\section*{Clean metal fraction after oxide break-up in Al--Al bonding}

\subsection*{Statement}
Two identical aluminium pads covered by native alumina are pressed together. Each passes from height $h_0$ and face area $A_0$ to $h$ and $A$. Define the height reduction $r=1-h/h_0$, with $0<r<1$, and the areal strain $e=A/A_0-1$. The premises are:
\begin{itemize}
\item The pads deform homogeneously, spread freely sideways and keep their volume.
\item The oxide cracks without stretching, its fragments stay on the face without overlapping, and no new oxide grows.
\item Metal meets metal where both faces are bare.
\end{itemize}
The metal-to-metal fractions of the final area, for oxides that crack together and independently, are then
\begin{equation}\label{eq:result}
f_{\mathrm{tog}}=\frac{e}{1+e}=r,\qquad
f_{\mathrm{ind}}=\left(\frac{e}{1+e}\right)^2=r^2 .
\end{equation}

\subsection*{A wrong attempt}
The following argument is wrong. Each pad loses the fraction $r$ of its height, so its face is taken to gain the same fraction of area:
\begin{equation}\label{eq:slip}
e=r\qquad\text{(wrong)}.
\end{equation}
Oxide then covers $A_0$ out of $A_0(1+r)$, which gives
\begin{equation}\label{eq:wrong}
\tilde f_{\mathrm{tog}}=\frac{r}{1+r},\qquad
\tilde f_{\mathrm{ind}}=\left(\frac{r}{1+r}\right)^2\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}
As $r\to1$, a pad of fixed volume spreads without bound while its oxide area stays fixed, so both fractions must tend to 1. Equation~\eqref{eq:wrong} tends instead to $1/2$ and $1/4$. The attempt has lost metal, since it implies the volume ratio
\begin{equation}
\frac{Ah}{A_0h_0}=(1+r)(1-r)=1-r^2 .
\end{equation}
For pads pressed from 1000 nm to 700 nm, $r$ is 0.30 and the missing volume is 9.0\,\%.

Elastic compression cannot supply this loss in the following model. Summing the three normal components of Hooke's law for a cubic crystal under uniaxial compressive stress $\sigma$ gives the relative volume loss
\begin{equation}
\delta=\frac{\sigma}{C_{11}+2C_{12}} .
\end{equation}
Take an assumed stress of 100 MPa and adopt the compiled room-temperature values for aluminium, $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa (Blaschke). The model's $\delta$ is 0.044\,\%; the missing volume is 200 times as large.

\subsection*{The faulty line}
Equation~\eqref{eq:slip} equates the fractional changes of area and height, whereas constant volume fixes the product $Ah$.

\subsection*{Mended derivation}
From $Ah=A_0h_0$,
\begin{equation}\label{eq:strain}
1+e=\frac{h_0}{h}=\frac{1}{1-r},\qquad e=\frac{r}{1-r}.
\end{equation}
The faulty line thus omits $e-r=r^2/(1-r)$. The fragments on each face retain the total area $A_0$, so the bare fraction of one face is
\begin{equation}
p=\frac{A-A_0}{A}=\frac{e}{1+e}=r .
\end{equation}
When the oxides crack together, the bare regions coincide and $f_{\mathrm{tog}}=p$. When they crack independently, a point of the interface is bare on each side with probability $p$, and on both with probability $p^2$. The expected area fraction is therefore $f_{\mathrm{ind}}=p^2$, which proves Eq.~\eqref{eq:result}.

The correct and wrong fractions start out together at small height reduction $r$ and then separate, with each wrong curve below its correct partner. As $r\to1$, both curves of Eq.~\eqref{eq:result} reach 1, while those of Eq.~\eqref{eq:wrong} reach only $1/2$ for oxides that crack together and $1/4$ for oxides that crack independently. The vertical line marks the pads above, with $r$ = 0.30.

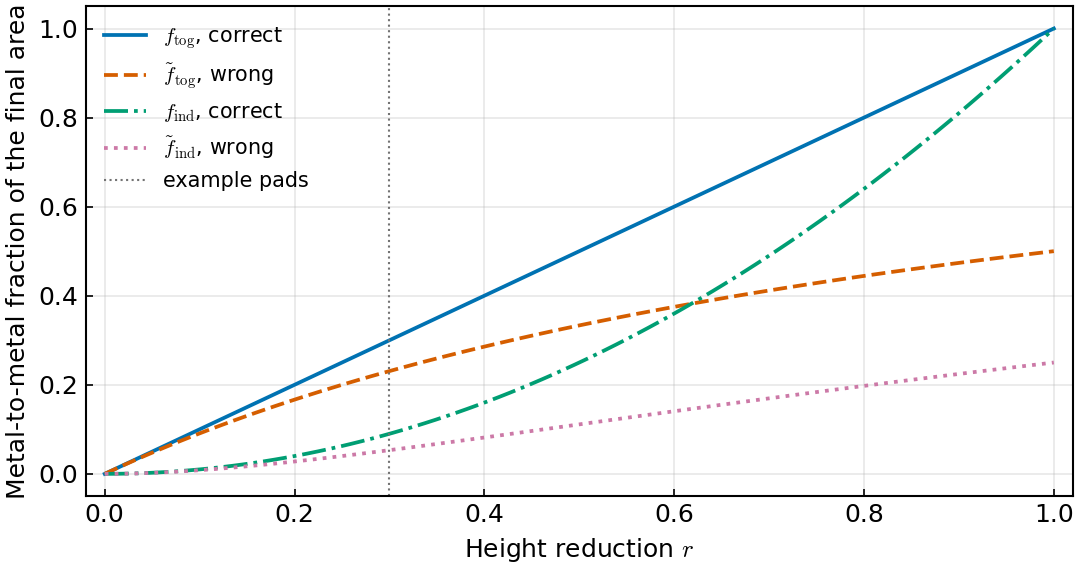

\subsection*{Size of the error}
Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:result} gives
\begin{equation}
\frac{\tilde f_{\mathrm{tog}}}{f_{\mathrm{tog}}}=\frac{1}{1+r},\qquad
\frac{\tilde f_{\mathrm{ind}}}{f_{\mathrm{ind}}}=\frac{1}{(1+r)^2}.
\end{equation}
The attempt underestimates both fractions, by a relative amount that grows with $r$. For the pads above, with the shortfall measured relative to the correct value:
\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong & Correct & Shortfall (\%)\\
\hline
Areal strain & 0.300 & 0.429 & 30.0\\
Metal fraction, cracking together & 0.231 & 0.300 & 23.1\\
Metal fraction, cracking independently & 0.0533 & 0.0900 & 40.8\\
\hline
\end{tabular}
\end{center}